Dear colleague,

The propagator of a harmonic oscillator follows from its operator equations of motion in three moves: write the Hamiltonian through the positions at the initial and final times, order these two operators, and integrate a first-order equation in time. I take you through this method, Schwinger's, with every phase kept, and end with numbers for a model of the H₂ vibration.

## Premises and conventions

I take one coordinate on the whole real line, with mass $m$, constant angular frequency $\omega>0$ and no coupling to anything else:

$$\hat H=\frac{\hat p^2}{2m}+\frac12 m\omega^2\hat x^2,\qquad [\hat x,\hat p]=i\hbar. \tag{1}$$

The zero of energy is the bottom of the potential. With $\hat U(t)=e^{-i\hat Ht/\hbar}$, the propagator is $K(x,x';t)=\langle x|\hat U(t)|x'\rangle$, so that $\psi(x,t)=\int K(x,x';t)\,\psi(x',0)\,dx'$. Position states obey $\langle x|x'\rangle=\delta(x-x')$, $\langle x|\hat p=-i\hbar\,\partial_x\langle x|$ and $\hat p|x'\rangle=i\hbar\,\partial_{x'}|x'\rangle$. I abbreviate

$$\theta=\omega t,\quad s=\sin\theta,\quad c=\cos\theta,\quad \ell=\sqrt{\frac{\hbar}{m\omega}},\quad q=\frac{x}{\ell},\quad q'=\frac{x'}{\ell}.$$

The times at which $s=0$ are called caustics. The integer $n$ labels the interval between two of them, $n\pi<\theta<(n+1)\pi$; for $t>0$ it counts the caustics passed since the start.

You will need the Gaussian integral

$$\int_{-\infty}^{\infty}e^{-ay^2+by}\,dy=\sqrt{\frac{\pi}{a}}\;e^{b^2/4a},\qquad \operatorname{Re}a>0, \tag{2}$$

where the root is the principal one, with positive real part. Setting $b=0$ and $a=\eta-i\lambda$, with real $\lambda\neq0$, and letting $\eta\to0^+$ defines the Fresnel integral

$$\int_{-\infty}^{\infty}e^{i\lambda y^2}\,dy=\sqrt{\frac{\pi}{|\lambda|}}\;e^{i(\pi/4)\operatorname{sgn}\lambda}. \tag{3}$$

## Trading momenta for positions

Let $\hat X=\hat U^\dagger\hat x\hat U$ and $\hat P=\hat U^\dagger\hat p\hat U$ be the Heisenberg operators at time $t$; at time zero they are $\hat x$ and $\hat p$. The Heisenberg equations for (1) are $d\hat X/dt=\hat P/m$ and $d\hat P/dt=-m\omega^2\hat X$. They are linear, and their solution is

$$\hat X=c\,\hat x+\frac{s}{m\omega}\,\hat p,\qquad \hat P=c\,\hat p-m\omega s\,\hat x. \tag{4}$$

For $s\ne0$ I solve the first relation for $\hat p$, insert it in the second and use $c^2+s^2=1$:

$$\hat p=\frac{m\omega}{s}\,(\hat X-c\,\hat x),\qquad \hat P=\frac{m\omega}{s}\,(c\,\hat X-\hat x). \tag{5}$$

The two positions do not commute, since (4) gives

$$[\hat X,\hat x]=\frac{s}{m\omega}\,[\hat p,\hat x]=-\frac{i\hbar s}{m\omega}. \tag{6}$$

The reason for working with them is that the bra $\langle x,t|\equiv\langle x|\hat U$ satisfies $\langle x,t|\hat X=x\,\langle x,t|$, while $\hat x|x'\rangle=x'|x'\rangle$ and $K=\langle x,t|x'\rangle$. If every $\hat X$ in an operator stands to the left of every $\hat x$, its matrix element between these states is therefore $K$ times the same expression in the numbers $x$ and $x'$.

## Ordering the Hamiltonian

Inserting $\hat p$ from (5) into (1), and keeping the order of the factors, gives

$$\hat H=\frac{m\omega^2}{2s^2}\left[\hat X^2+\hat x^2-c\,(\hat X\hat x+\hat x\hat X)\right].$$

The product $\hat x\hat X$ is in the wrong order. By (6) it equals $\hat X\hat x+i\hbar s/(m\omega)$, so

$$\hat H=\frac{m\omega^2}{2s^2}\left[\hat X^2+\hat x^2-2c\,\hat X\hat x\right]-\frac{i\hbar\omega}{2}\,\frac{c}{s}. \tag{7}$$

Differentiating the definition of $K$ gives $i\hbar\,\partial_tK=\langle x|\hat U\hat H|x'\rangle=\langle x,t|\hat H|x'\rangle$. With (7), this becomes an ordinary differential equation in $t$ at fixed $x$ and $x'$:

$$i\hbar\,\partial_tK=\left[\frac{m\omega^2}{2s^2}\left(x^2+x'^2-2c\,xx'\right)-\frac{i\hbar\omega}{2}\,\frac{c}{s}\right]K. \tag{8}$$

## Integrating in time

Define

$$S(x,x';t)=\frac{m\omega}{2s}\left[(x^2+x'^2)\,c-2xx'\right]. \tag{9}$$

Because $d(c/s)/d\theta=-1/s^2$ and $d(1/s)/d\theta=-c/s^2$, the first term in the bracket of (8) is $-\partial_tS$. The second is $-(i\hbar/2)\,\partial_t\ln|s|$. Equation (8) thus says that $|s|^{1/2}e^{-iS/\hbar}K$ has zero time derivative, and on the $n$th interval

$$K=C_n(x,x')\,|s|^{-1/2}\,e^{iS/\hbar}. \tag{10}$$

You can see here that the amplitude $|s|^{-1/2}$ comes from the commutator (6). Since (8) is singular at the caustics, each interval has its own $C_n$.

To find how $C_n$ depends on the positions, I take matrix elements of the two momenta (5), which are already ordered:

$$-i\hbar\,\partial_xK=\langle x,t|\hat P|x'\rangle=\frac{m\omega}{s}\,(cx-x')\,K,$$

$$i\hbar\,\partial_{x'}K=\langle x,t|\hat p|x'\rangle=\frac{m\omega}{s}\,(x-cx')\,K.$$

By (9), the factors multiplying $K$ on the right are $\partial_xS$ and $-\partial_{x'}S$. The exponential in (10) already supplies these terms, so $\partial_xC_n=\partial_{x'}C_n=0$ and each $C_n$ is a constant.

## Fixing the constants

One state whose evolution we know fixes all the constants. Direct differentiation shows that $\psi_0=e^{-q^2/2}$ obeys $\hat H\psi_0=\tfrac12\hbar\omega\,\psi_0$. Hence $\int K\psi_0\,dx'=e^{-i\theta/2}\psi_0$ on every interval.

With (10), this integral has the form (2) in the variable $q'$, with

$$a=\frac12\left(1-\frac{ic}{s}\right)=\frac{e^{i(\theta-n\pi-\pi/2)}}{2|s|},\qquad b=-\frac{iq}{s}.$$

In the second form of $a$ I used $s=(-1)^n|s|$. The angle $\theta-n\pi-\pi/2$ lies between $-\pi/2$ and $\pi/2$, so it is the principal argument of $a$, and the principal root follows by halving it. The exponents that depend on $q$ combine to

$$\frac{ic\,q^2}{2s}+\frac{b^2}{4a}=\frac{ic\,q^2}{2s}-\frac{iq^2}{2s}\,(c-is)=-\frac{q^2}{2}.$$

Therefore

$$\int K\psi_0\,dx'=C_n\,\ell\sqrt{2\pi}\;e^{i\pi/4+in\pi/2}\,e^{-i\theta/2}\,\psi_0,$$

which requires $C_n=(2\pi\ell^2)^{-1/2}\,e^{-i\pi/4-in\pi/2}$. For the Hamiltonian (1) and any real $t$ with $\sin\omega t\neq0$, the result is

$$\boxed{K=\sqrt{\frac{m\omega}{2\pi\hbar\,|\sin\omega t|}}\;e^{-i\pi/4-in\pi/2}\,\exp\left\{\frac{im\omega}{2\hbar\sin\omega t}\left[(x^2+x'^2)\cos\omega t-2xx'\right]\right\}} \tag{11}$$

with $n=\lfloor\omega t/\pi\rfloor$. Before the first caustic, $n=0$ and the prefactor is $\sqrt{m\omega/(2\pi i\hbar\sin\omega t)}$ with $\sqrt i=e^{i\pi/4}$. Each caustic passed multiplies the constant by $e^{-i\pi/2}$.

## What happens at a caustic

At $\theta=N\pi$, with $N$ an integer, (4) reduces to $\hat X=\sigma\hat x$, where $\sigma=(-1)^N$. The initial momentum has dropped out, so whatever starts at $x'$ is focused onto $\sigma x'$. To follow the kernel through this focus, put $\theta=N\pi+\epsilon$ and rearrange (9):

$$\frac{S}{\hbar}=\frac{(q-\sigma q')^2}{2\sin\epsilon}-\frac{q^2+q'^2}{2}\,\tan\frac{\epsilon}{2}.$$

The last term vanishes as $\epsilon\to0$. For the first, complete the square and use (3): the Fourier transform of $(2\pi|\sin\epsilon|)^{-1/2}e^{iy^2/(2\sin\epsilon)}$ with respect to $y$ is $e^{\pm i\pi/4}e^{-ik^2(\sin\epsilon)/2}$, where $k$ is the conjugate variable and the sign is that of $\epsilon$. This function of $y$ therefore tends to $e^{\pm i\pi/4}\delta(y)$ as $\epsilon\to0^\pm$.

Just after the caustic, $n=N$, and the total phase is $-\pi/4-N\pi/2+\pi/4$. Just before it, $n=N-1$, and the total phase is $-\pi/4-(N-1)\pi/2-\pi/4$. Both equal $-N\pi/2$, so the two limits agree:

$$K(x,x';N\pi/\omega)=e^{-iN\pi/2}\,\delta\big(x-(-1)^Nx'\big). \tag{12}$$

The step in the prefactor of (11) thus cancels the reversal of the Fresnel phase, and a wave function passes through the caustic continuously. For $N=0$ you recover the initial condition $K=\delta(x-x')$. After half a period any state $\psi(x)$ has become $-i\psi(-x)$, and after a full period $-\psi(x)$. These phases refer to my zero of energy, since a constant $V_0$ added to (1) multiplies $K$ by $e^{-iV_0t/\hbar}$.

## Mehler's form

A single formula covers all the intervals. Put $z=e^{-i\theta}$, so that $is=(1-z^2)/2z$ and $c=(1+z^2)/2z$. For real $\theta$,

$$1-z^2=2|s|\,e^{i(n\pi+\pi/2-\theta)},$$

and the angle shown is again the principal argument. It follows that $e^{-i\theta/2}(1-z^2)^{-1/2}=(2|s|)^{-1/2}e^{-i\pi/4-in\pi/2}$, and (11) becomes the Mehler kernel

$$K=\frac{e^{-i\theta/2}}{\ell\sqrt{\pi(1-z^2)}}\,\exp\left[-\frac{(1+z^2)(q^2+q'^2)-4zqq'}{2(1-z^2)}\right], \tag{13}$$

with the principal root throughout.

Because $\hat H\geq0$, matrix elements of $\hat U(t)$ between wave packets of bounded support are analytic for $\operatorname{Im}t<0$ and continuous up to the real axis. Those of (13) have the same properties, apart from the caustics. The two agree on a real interval, so by the reflection principle and the identity theorem they agree throughout the lower half-plane. Equation (13) is therefore also the kernel for $\operatorname{Im}t<0$, where $|z|<1$.

As the time $\theta=\omega t$ runs through the first three intervals, the phase of the prefactor of (11), plotted here, falls by $\pi/2$ at each caustic, where $\theta/\pi$ is an integer. The prefactor of (13), with $\operatorname{Im}\theta$ held at −0.1, rounds these steps into a continuous descent. If you instead took the principal root of $m\omega/(2\pi i\hbar\sin\omega t)$ at all real times, the phase would jump upward at the first caustic and be off by $\pi$ on the second and third intervals.

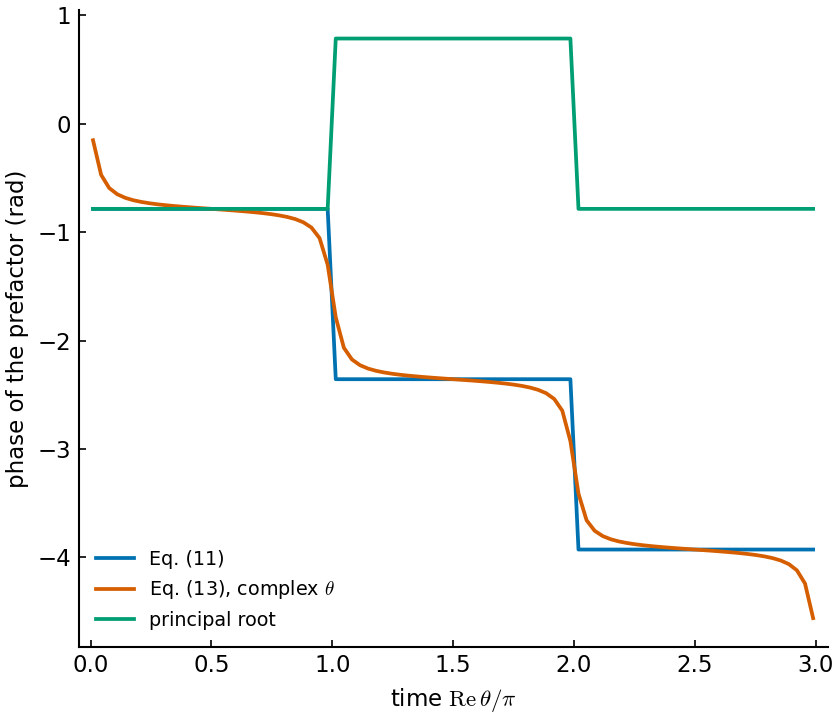

## The trace

For real $t$ the unitary operator $\hat U$ is not of trace class, so I define $\operatorname{Tr}K=\int K(x,x;t)\,dx$ in the Fresnel sense of (3). On the diagonal, (9) gives $S/\hbar=-q^2\tan(\theta/2)$, and the sign of $\tan(\theta/2)$ is $(-1)^n$. Using (3) and $|s\tan(\theta/2)|=2\sin^2(\theta/2)$, I obtain

$$\operatorname{Tr}K=\frac{1}{2|\sin(\theta/2)|}\,\exp\left[-\frac{i\pi}{4}-\frac{in\pi}{2}-(-1)^n\frac{i\pi}{4}\right].$$

For both $n=2r$ and $n=2r+1$, with $r$ an integer, the exponential equals $-i(-1)^r$. On these two intervals $(-1)^r$ is also the sign of $\sin(\theta/2)$. Hence

$$\boxed{\operatorname{Tr}K=\frac{1}{2i\sin(\omega t/2)}} \tag{14}$$

At an odd caustic, (12) gives $e^{-iN\pi/2}\int\delta(2x)\,dx=\tfrac12e^{-iN\pi/2}$, which agrees with (14). The formula thus holds at every real time that is not a whole number of periods.

You can check the phases by a second route. For $|z|<1$ the diagonal exponent of (13) is $-q^2(1-z)/(1+z)$, whose real part is negative for $q\neq0$. Equation (2) then gives

$$\int K(x,x;t)\,dx=\frac{e^{-i\theta/2}}{1-z}=\sum_{j=0}^{\infty}e^{-i(j+1/2)\theta}. \tag{15}$$

The middle expression equals $1/[2i\sin(\theta/2)]$, so (14) is its boundary value on the real axis. At $t=-i\hbar\beta$, with $\beta>0$, the operator $\hat U=e^{-\beta\hat H}$ is positive and its kernel is continuous, so by Mercer's theorem (15) is its trace. This is the partition function $1/[2\sinh(\beta\hbar\omega/2)]$, and the series displays the levels $E_j=(j+\tfrac12)\hbar\omega$, each occurring once.

## Numbers for a model of H₂

I model the H₂ stretch by (1), with $x$ the displacement of the bond length from equilibrium, extended over the whole line. I assume a harmonic wavenumber $\tilde\nu$ of 4401 cm⁻¹ and take two atoms of 1.008 amu each, so that $m$ is the reduced mass, 0.504 amu. All the values below belong to this model.

With $c_0$ the speed of light, $\omega=2\pi c_0\tilde\nu$ is 8.29 × 10¹⁴ s⁻¹ and the quantum $\hbar\omega$ is 0.546 eV. The length $\ell$ is 12.3 pm. The period $T=2\pi/\omega$ is 7.58 fs, so a caustic occurs every 3.79 fs.

Take an initial displacement $x'$ of 10 pm and a final displacement $x$ of 5 pm. Write $K=|K|e^{i\varphi}$, where (11) gives $\varphi=S/\hbar-\pi/4-n\pi/2$. Equations (9), (11) and (14) then yield the following values, with the phase in radians.

| $t/T$ | $t$ (fs) | $n$ | $\lvert K\rvert$ (nm⁻¹) | $S/\hbar$ | $\varphi$ | $i\operatorname{Tr}K$ |
|---|---|---|---|---|---|---|
| 1/8 | 0.947 | 0 | 38.5 | -0.054 | -0.839 | 1.307 |
| 1/4 | 1.89 | 0 | 32.4 | -0.329 | -1.114 | 0.707 |
| 5/8 | 4.74 | 1 | 38.5 | 0.876 | -1.480 | 0.541 |
| 3/4 | 5.68 | 1 | 32.4 | 0.329 | -2.027 | 0.707 |
| 9/8 | 8.53 | 2 | 38.5 | -0.054 | -3.981 | -1.307 |

If you took the prefactor to be the principal root of $m\omega/(2\pi i\hbar\sin\omega t)$ at all times, you would get $K$ right in the first two rows and with the wrong sign in the last three. The first and last rows show why the count $n$ is needed: they lie one period apart and share the same $|K|$ and $S$. The two caustics between them lower $\varphi$ by $\pi$, so both the propagator and its trace change sign in 7.58 fs.